# Clifford algebra and spinors in fermionic Fock space: the response of a Hubbard site

## Statement

Let $c_1,\dots,c_M$ be the annihilation operators of $M$ fermion modes, with $\{c_j,c_k^\dagger\}=\delta_{jk}$ and $\{c_j,c_k\}=0$, acting on the Fock space of dimension $2^M$. Write $n_j=c_j^\dagger c_j$ and let $P=(-1)^{n_1+\dots+n_M}$ be the parity. Define $2M$ Hermitian Majorana operators by

$$g_{2j-1}=c_j+c_j^\dagger,\qquad g_{2j}=i(c_j^\dagger-c_j),\qquad\text{so that}\qquad c_j=\tfrac12(g_{2j-1}+ig_{2j}).$$

**I. Clifford algebra.** The operators obey $\{g_a,g_b\}=2\delta_{ab}$.

**II. Parity.** Their ordered product gives $P=(-i)^M g_1g_2\cdots g_{2M}$.

**III. Lie algebra.** The bilinears $L_{ab}=\tfrac14[g_a,g_b]$, equal to $\tfrac12g_ag_b$ for $a\ne b$, close on $\mathfrak{so}(2M)$:

$$[L_{ab},L_{cd}]=\delta_{bc}L_{ad}-\delta_{ac}L_{bd}-\delta_{bd}L_{ac}+\delta_{ad}L_{bc}.\tag{1}$$

**IV. Spinors.** The even subspace $\mathcal F_+$ ($P=1$) and the odd subspace $\mathcal F_-$ ($P=-1$) carry two inequivalent irreducible representations of this algebra, the spinors, each of dimension $2^{M-1}$.

**V. Rotations.** For $a\ne b$ and real $\theta$, the unitary operator $R_{ab}(\theta)=\exp(\theta g_ag_b/2)$ acts as

$$R_{ab}\,g_aR_{ab}^{-1}=g_a\cos\theta-g_b\sin\theta,\qquad R_{ab}\,g_bR_{ab}^{-1}=g_b\cos\theta+g_a\sin\theta,\tag{2}$$

and leaves the other Majorana operators fixed. The quarter turn $\exp(\pi g_ag_b/4)$ thus maps $g_a$ to $-g_b$ and $g_b$ to $g_a$. The full turn is $R_{ab}(2\pi)=-1$.

## Proof

**I.** Operators of different modes anticommute. Within one mode, $c_j^2=0$ gives $g_{2j-1}^2=g_{2j}^2=\{c_j,c_j^\dagger\}=1$, and $\{g_{2j-1},g_{2j}\}=i\{c_j,c_j^\dagger\}-i\{c_j^\dagger,c_j\}=0$.

**II.** Inserting the definition of $c_j$ gives $n_j=\tfrac12(1+ig_{2j-1}g_{2j})$. Hence $(-1)^{n_j}=1-2n_j=-ig_{2j-1}g_{2j}$, and the product over $j$ is $P$. Each $g_a$ changes the particle number by one and therefore anticommutes with $P$.

**III.** The identity $[AB,C]=A\{B,C\}-\{A,C\}B$ gives

$$[L_{ab},g_c]=\delta_{bc}g_a-\delta_{ac}g_b.$$

This is the action on basis vectors of the real antisymmetric matrix with entry $1$ at position $(a,b)$ and $-1$ at $(b,a)$. Such matrices span $\mathfrak{so}(2M)$. Applying the same rule to both factors in $L_{cd}$ yields (1).

**IV.** Bilinears commute with $P$, so they preserve $\mathcal F_\pm$. The invertible operator $g_1$ exchanges the two subspaces, so each has dimension $2^{M-1}$.

Consider the $4^M$ ordered products of distinct $g_a$, including the empty product $1$. A nonempty product is traceless because it anticommutes with an invertible operator: with any of its own factors if its length is even, and with $P$ if its length is odd. The products are therefore orthogonal under $\operatorname{tr}(A^\dagger B)$ and form a basis of all operators on Fock space.

Those of even length then span all operators that commute with $P$, and each is a product of bilinears. The bilinears thus generate every operator within $\mathcal F_+$ and within $\mathcal F_-$, which proves irreducibility. The two representations are inequivalent because $P$, itself a product of bilinears, takes different values on them. Their weights are the spinor weights, since the commuting generators $iL_{2j-1,2j}=n_j-\tfrac12$ have eigenvalues $\pm\tfrac12$.

**V.** From $(g_ag_b)^2=-1$ follows

$$R_{ab}(\theta)=\cos\frac\theta2+g_ag_b\sin\frac\theta2,\tag{3}$$

which equals $-1$ at $\theta=2\pi$. The product $g_ag_b$ anticommutes with $g_a$ and $g_b$ and commutes with the rest. Hence $R_{ab}(\theta)g_aR_{ab}(\theta)^{-1}=R_{ab}(2\theta)g_a$, and likewise for $g_b$. Multiplying out gives (2).

## The Hubbard site

Take $M=2$, with $c_1=c_\uparrow$, $c_2=c_\downarrow$ and $|{\uparrow\downarrow}\rangle=c_\uparrow^\dagger c_\downarrow^\dagger|0\rangle$. Write $N=n_\uparrow+n_\downarrow$ and $m=n_\uparrow-n_\downarrow$. The dimensionless spin $\mathbf S$ and charge pseudospin $\boldsymbol\eta$ have Hermitian components defined by

$$S_x+iS_y=c_\uparrow^\dagger c_\downarrow,\quad S_z=\tfrac12m,\qquad \eta_x+i\eta_y=c_\uparrow^\dagger c_\downarrow^\dagger,\quad \eta_z=\tfrac12(N-1).$$

The Hamiltonian, with the chemical potential included, is

$$H=U\left(n_\uparrow-\tfrac12\right)\left(n_\downarrow-\tfrac12\right)+2\,\mathbf h\cdot\mathbf S+2\,\mathbf d\cdot\boldsymbol\eta.\tag{4}$$

The real vectors $\mathbf h$ and $\mathbf d$ are energies. The component $h_z$ gives a Zeeman term $h_zm$, the component $d_z$ a level shift $d_z(N-1)$, and $d_x$ a pair term $d_x(c_\uparrow^\dagger c_\downarrow^\dagger+c_\downarrow c_\uparrow)$. Equilibrium means the state $e^{-\beta H}/\operatorname{tr}e^{-\beta H}$ with $\beta=1/k_BT$, in which a particle reservoir populates both parities.

### Results for the site

At $\mathbf h=\mathbf d=0$ the site has $\mathfrak{so}(4)$ symmetry. For any $\mathbf h$ and $\mathbf d$ its levels are

$$E_{\rm odd}=-\frac U4\pm|\mathbf h|,\qquad E_{\rm even}=\frac U4\pm|\mathbf d|.\tag{5}$$

Let the parity gap $G$ be the lowest even level minus the lowest odd level, and let $w$ be the equilibrium probability of even parity. Then

$$G=\frac U2+|\mathbf h|-|\mathbf d|,\qquad r\equiv\frac{w}{1-w}=e^{-\beta U/2}\,\frac{\cosh\beta|\mathbf d|}{\cosh\beta|\mathbf h|},\tag{6}$$

$$2\langle\mathbf S\rangle=-(1-w)\frac{\mathbf h}{|\mathbf h|}\tanh\beta|\mathbf h|,\qquad 2\langle\boldsymbol\eta\rangle=-w\frac{\mathbf d}{|\mathbf d|}\tanh\beta|\mathbf d|,\tag{7}$$

where a vanishing vector gives a vanishing mean value.

**Sign rule.** Write the last two terms of (4) as $\tfrac i2\sum_{a<b}A_{ab}g_ag_b$. Switching them on at fixed $U$ and $T$ changes $w$ with the sign of the Pfaffian

$$\operatorname{Pf}A=A_{12}A_{34}-A_{13}A_{24}+A_{14}A_{23}=|\mathbf d|^2-|\mathbf h|^2,\tag{8}$$

and changes $G$ with the opposite sign.

### Derivation

By II the interaction is $UP/4=-Ug_1g_2g_3g_4/4$, which commutes with all six bilinears. Substituting the Majorana operators into the definitions gives

$$\begin{aligned}
S_x&=\tfrac i4(g_1g_4-g_2g_3), & \eta_x&=-\tfrac i4(g_1g_4+g_2g_3),\\
S_y&=-\tfrac i4(g_1g_3+g_2g_4), & \eta_y&=-\tfrac i4(g_1g_3-g_2g_4),\\
S_z&=\tfrac i4(g_1g_2-g_3g_4), & \eta_z&=\tfrac i4(g_1g_2+g_3g_4).
\end{aligned}\tag{9}$$

On $\mathcal F_-$, with basis $|{\uparrow}\rangle,|{\downarrow}\rangle$, the operator $2\mathbf S$ is the vector of Pauli matrices $\boldsymbol\sigma$ and $\boldsymbol\eta$ vanishes. On $\mathcal F_+$, with basis $|{\uparrow\downarrow}\rangle,|0\rangle$, one has $2\boldsymbol\eta=\boldsymbol\sigma$ and $\mathbf S=0$. Thus $\mathfrak{so}(4)=\mathfrak{su}(2)\oplus\mathfrak{su}(2)$, and each summand acts on one of the two spinors.

The blocks of $H$ are $-U/4+\mathbf h\cdot\boldsymbol\sigma$ and $U/4+\mathbf d\cdot\boldsymbol\sigma$, which proves (5). Their partition functions are $2e^{\beta U/4}\cosh\beta|\mathbf h|$ and $2e^{-\beta U/4}\cosh\beta|\mathbf d|$. The ratio of the second to the first is $r$. Differentiating the logarithm of their sum with respect to $\mathbf h$ and $\mathbf d$ gives (7).

From (9) one reads off

$$A_{12}=d_z+h_z,\quad A_{34}=d_z-h_z,\quad A_{13}=-d_y-h_y,\quad A_{24}=d_y-h_y,\quad A_{14}=h_x-d_x,\quad A_{23}=-h_x-d_x.$$

These give (8). The sign rule follows from (6), because $\cosh$ increases for positive argument.

## Question

A model of a gate-controlled orbital in a semiconductor has an assumed repulsion $U$ = 5 meV and is held at $T$ = 10 K. In the reference state $\mathbf h=\mathbf d=0$. Each perturbation has the assumed strength $v$ = 1 meV. How do $G$, $w$, $\langle N\rangle$ and $\langle m\rangle$ respond to changes 1 to 6?

1. A Zeeman term $h_z=v$ is applied.
2. The gate raises the level by $d_z=v$.
3. A pair term $d_x=v$ is applied.
4. The gate raises the level by $d_z=v$ while the pair term of change 3 is present.
5. The single bilinear $ivg_2g_3$ is added.
6. The sign of $U$ is reversed.

In change 7 the site is cut off from the reservoir and prepared in $|{\uparrow}\rangle$ or in $|0\rangle$. The term of change 5 then acts for a time $t_q=\pi\hbar/4v$. What happens to its spin, charge and parity?

## Prediction by reasoning

**1. Zeeman term.** It splits the odd spinor by $\pm v$ and leaves the even spinor alone, so $G$ rises by $v$. The Pfaffian is $-v^2$, so $w$ falls. Spin down is favoured and $\langle m\rangle$ turns negative. The empty and doubly occupied states stay degenerate, so $\langle N\rangle$ remains 1.

**2. Level shift.** The roles of the spinors are exchanged. The gap falls by $v$ and $w$ rises, the odds $r$ being multiplied by the factor by which change 1 divides them. The empty state is favoured, so $\langle N\rangle$ falls below 1, while $\langle m\rangle$ remains 0.

**3. Pair term.** The rotation $W=R_{13}(-\pi/4)R_{24}(\pi/4)=e^{-i\pi\eta_y/2}$ turns $\eta_z$ into $\eta_x$ and leaves $\mathbf S$ and $P$ fixed. The Hamiltonian is therefore unitarily equivalent to that of change 2, with the same $G$ and $w$. The pseudospin now polarises along $-x$, so $\langle N\rangle$ remains 1.

**4. Level shift with pairing.** The two terms are perpendicular components of one vector, so $|\mathbf d|$ grows from $v$ to $\sqrt2\,v$. The gate lowers $G$ by $(\sqrt2-1)v$, less than the $v$ of change 2. The probability $w$ rises further, and $\langle N\rangle$ falls below 1.

**5. Single bilinear.** By (9), $ig_2g_3=-2(S_x+\eta_x)$, so both spinors split by $\pm v$. With a single nonzero $A_{ab}$ the Pfaffian vanishes, and neither $G$ nor $w$ changes, whatever the size of $v$. Neither vector has a $z$ component, so $\langle N\rangle$ and $\langle m\rangle$ are unchanged as well.

**6. Reversed interaction.** Conjugation by $g_4$ reverses the bilinears that contain $g_4$ and keeps the others. By (9) it exchanges $\mathbf S$ and $\boldsymbol\eta$, and it sends $P$ to $-P$:

$$g_4\,H(U,\mathbf h,\mathbf d)\,g_4=H(-U,\mathbf d,\mathbf h).$$

At $\mathbf h=\mathbf d=0$ the two spinors trade places, so $G$ becomes $-G$ and $w$ becomes $1-w$.

**7. Pulse.** Since $P$ commutes with $g_2g_3$, the evolution operator factorises:

$$e^{-iHt/\hbar}=e^{-iUPt/4\hbar}\,R_{23}(\theta),\qquad \theta=2vt/\hbar.$$

The first factor is a phase on each spinor, and parity is conserved. At $t=t_q$ the second factor is the quarter turn $g_2\to-g_3$, $g_3\to g_2$, which by (9) maps $S_z$ to $S_y$ and $\eta_z$ to $\eta_y$. The state $|{\uparrow}\rangle$ ends with $S_y=\tfrac12$, so $\langle m\rangle$ drops from 1 to 0. The state $|0\rangle$ ends with $\eta_y=-\tfrac12$, so $\langle N\rangle$ rises from 0 to 1 although the parity stays even.

## Calculation

The thermal energy is $k_BT$ = 0.862 meV. The reference odds are $r_0=e^{-\beta U/2}$ = 0.0550, and the response factor is $C=\cosh\beta v$ = 1.75. Equations (6) and (7), with $w=r/(1+r)$, give the following values for the model.

| Change | $r$ | $G$ (meV) | $w$ | $\langle N\rangle$ | $\langle m\rangle$ |
|---|---|---|---|---|---|
| Reference | $r_0$ | 2.50 | 0.0521 | 1 | 0 |
| 1. Zeeman term | $r_0/C$ | 3.50 | 0.0304 | 1 | −0.796 |
| 2. Level shift | $r_0C$ | 1.50 | 0.0879 | 0.928 | 0 |
| 3. Pair term | $r_0C$ | 1.50 | 0.0879 | 1 | 0 |
| 4. Shift with pairing | $r_0\cosh(\sqrt2\,\beta v)$ | 1.09 | 0.128 | 0.916 | 0 |
| 5. Single bilinear | $r_0$ | 2.50 | 0.0521 | 1 | 0 |
| 6. Reversed $U$ | $1/r_0$ | −2.50 | 0.948 | 1 | 0 |

**Unequal responses.** Let $w_0$ be the reference value and $w_k$ the value after change $k$. The Zeeman term lowers $w$ by 0.0217, and the level shift raises it by 0.0358. The ratio of these changes is

$$\frac{w_2-w_0}{w_0-w_1}=\frac{C+r_0}{1+r_0C},$$

here 1.65. Numerator minus denominator is $(C-1)(1-r_0)$, so the rise exceeds the fall for every $U>0$.

The plot below shows $w$ against the strength $v$ for changes 1 to 5, at fixed $U$ = 5 meV and $T$ = 10 K. The curves start from $w_0$ = 0.0521 and follow the sign rule: $w$ rises for changes 2 to 4, where the Pfaffian is positive, stays constant for the single bilinear, where it vanishes, and falls for the Zeeman term, where it is negative. The rise under the level shift outgrows the fall under the Zeeman term, which can never exceed $w_0$.

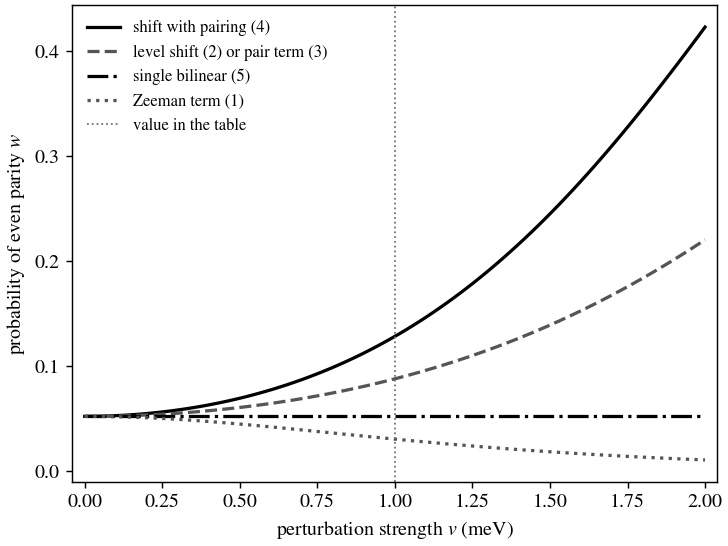

**Transverse polarisation.** In change 3, equation (7) gives $2\langle\eta_x\rangle=-w_2\tanh\beta v$ = −0.0721, equal to $\langle N\rangle-1$ in change 2. In change 5 the response lies in $2\langle S_x\rangle=(1-w_0)\tanh\beta v$ = 0.778 and $2\langle\eta_x\rangle=w_0\tanh\beta v$ = 0.0428.

**Parity of the ground state.** For $\mathbf h=0$, $d_y=0$ and $|d_x|\le U/2$, the gap closes at

$$|d_z|=\sqrt{U^2/4-d_x^2},$$

and beyond this shift the ground state is even. The pair term of change 3 lowers the threshold from 2.50 meV to 2.29 meV.

**Pulse.** Equation (3) with $g_2g_3=2i(S_x+\eta_x)$ gives

$$R_{23}(\theta)|{\uparrow}\rangle=\cos\frac\theta2\,|{\uparrow}\rangle+i\sin\frac\theta2\,|{\downarrow}\rangle,\qquad R_{23}(\theta)|0\rangle=\cos\frac\theta2\,|0\rangle+i\sin\frac\theta2\,|{\uparrow\downarrow}\rangle.$$

Hence $\langle m\rangle=\cos\theta$ for the first state and $\langle N\rangle=1-\cos\theta$ for the second, independently of $U$. The quarter turn takes $t_q$ = 0.517 ps and gives $\langle m\rangle=0$ and $\langle N\rangle=1$ respectively, as predicted. A pulse of length $2t_q$ reverses the spin or fills the empty site with a pair. After $4t_q$ = 2.07 ps the rotation returns every Majorana operator to itself and multiplies both spinors by $-1$, in addition to the interaction phase.